# Ammonia uptake through a precursor: limits and scaling

**Premises.** A model Si(100)-2×1 surface has $n$ sites per area, one per dimer, all empty at $t=0$. Each uptake event fills one site, and filled sites stay filled. The $\mathrm{NH_3}$ flux $F$ is constant, and $q$ is the filled fraction.

An arriving molecule enters a mobile precursor state with probability $\alpha$. At each visit to an empty site it binds with probability $p_a$ or desorbs with probability $p_d$; at a filled site it desorbs with probability $p_d'$. Otherwise it hops to a random site. Summing the geometric series over visits gives

$$S=\frac{\alpha(1-q)p_a}{(1-q)(p_a+p_d)+q\,p_d'}=\frac{S_0(1-q)}{1-q+Kq},$$

with $S_0=\alpha p_a/(p_a+p_d)$ and $K=p_d'/(p_a+p_d)>0$.

## 1. Count the groups

**Predict:** how many dimensionless groups control $q$?

$F$, $t$ and $n$ form one group, $Ft/n$; $S_0$ and $K$ are pure numbers. The balance $n\,dq/dt=FS$ merges two of these three into

$$u=\frac{S_0Ft}{n},\qquad \frac{dq}{du}=\frac{1-q}{1-q+Kq}.$$

So $q$ depends on $u$ and $K$. At fixed $K$, raising $F$, $t$ or $S_0$ acts like lowering $n$ by the same factor.

Separate the variables, using $(1-q+Kq)/(1-q)=1-K+K/(1-q)$:

$$u=(1-K)q-K\ln(1-q).$$

For $K\ne1$, set $A=(1-K)/K$ and $B=1+(u-1)/K$. The empty fraction $v=1-q$ obeys $\ln v+Av=-B$, hence

$$v=\frac{W(Ae^{-B})}{A},$$

where $W$ is the principal Lambert function. For $K=1$, $v=e^{-u}$.

## 2. Small and large $u$

**Predict:** does $K$ affect the initial slope?

Expanding the logarithm gives $u=q+Kq^2/2+\dots$, so at fixed $K$

$$q=u-\tfrac12Ku^2+O(u^3).$$

The slope is independent of $K$; the first correction is not.

For large $u$, use $W(z)=z-z^2+\dots$:

$$v=e^{-B}\left(1-Ae^{-B}+\dots\right).$$

The last empty sites therefore decay with time constant $K\tau$, where $\tau=n/(S_0F)$.

## 3. Small $K$, large $K$, and $K$ near 1

**Predict:** what does the uptake curve become as $K\to0$?

For fixed $u<1$, insert $q=u+Kq_1$ into the uptake law. The terms of order $K$ give

$$q=u+K\left[u+\ln(1-u)\right]+O(K^2).$$

For fixed $u>1$, $B\to\infty$ and the tail formula of section 2 applies. The limit is a straight rise to $q=1$ followed by a plateau.

For large $K$ at fixed $u$, $q$ is small. Balancing $u$ against $Kq^2/2$, then collecting the next order, gives

$$q=\sqrt{\frac{2u}{K}}-\frac{1+2u/3}{K}+O(K^{-3/2}).$$

Near $K=1$, put $\delta=1-K$ and expand the uptake law to first order in $\delta$:

$$v=e^{-u}\left[1-\delta(u-1+e^{-u})\right]+O(\delta^2).$$

How does $K$ reshape the uptake curve? The figure shows the filled fraction $q$ against $u$ for three assumed values, $K=$ 0.05, 1 and 5. All three curves start with the same slope, but the smallest $K$ gives a nearly straight rise with a sharp bend near $u=1$, while the largest bends away early and fills slowly.

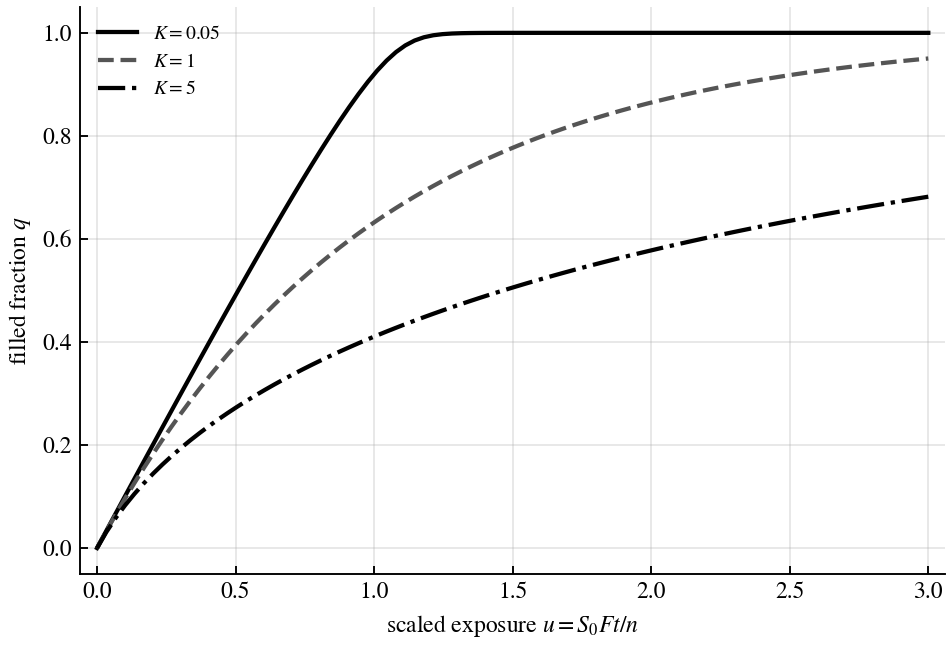

## 4. Find the crossovers

**Predict:** at what coverage has $S$ fallen to $S_0/2$?

Half sticking requires $1-q=Kq$, so

$$q_{1/2}=\frac1{1+K},\qquad u_{1/2}=\frac{1-K}{1+K}+K\ln\frac{1+K}{K}.$$

For small $K$, $u_{1/2}=1+K[\ln(1/K)-2]+O(K^2)$: the crossover from linear filling to the tail approaches $u=1$.

For large $K$, the linear and square-root regimes meet where $q=Kq^2/2$. This gives $q=2/K$ and, from the sum of the two terms, $u=4/K$ to leading order.

## 5. Put in numbers

Take gas at 300 K and 10⁻⁸ torr, with molecular mass 17.03 amu. The model assumes $n=$ 3 × 10¹⁴ cm⁻², $S_0=$ 0.8 and $K=$ 0.05. For an ideal gas,

$$F=\frac{p}{\sqrt{2\pi mk_BT}}.$$

| Model quantity | Value |
|---|---:|
| Flux $F$ | 4.91 × 10¹² cm⁻² s⁻¹ |
| Filling time $\tau$ | 76.3 s |
| Tail constant $K\tau$ | 3.82 s |
| Coverage at half sticking | 0.952 |
| Time to half sticking | 80.7 s |
| Time to $q=$ 0.99 | 89.3 s |
| Same coverage with $K=1$, same $S_0$ | 351 s |

**Predict:** which expansion belongs on each side of $u=1$? Use the small-$K$ expansion below and the tail above, then compare the empty fraction $v$:

| $u$ | Leading term | With correction | Root of uptake law |
|---:|---:|---:|---:|
| 0.5 | 0.500 | 0.510 | 0.509 |
| 1.2 | 0.00674 | 0.00588 | 0.00601 |

The correction reduces the error in both rows. At $u=1$, $B=1$ and the Lambert formula gives $v=$ 0.0802, joining the two regimes.

**Last prediction:** what happens if the pressure doubles? At fixed $T$, $S_0$, $K$ and $n$, $F$ doubles, so every time in the table halves while the coverages stay the same. At fixed $p$, $S_0$, $K$ and $n$, the times scale as $\sqrt T$.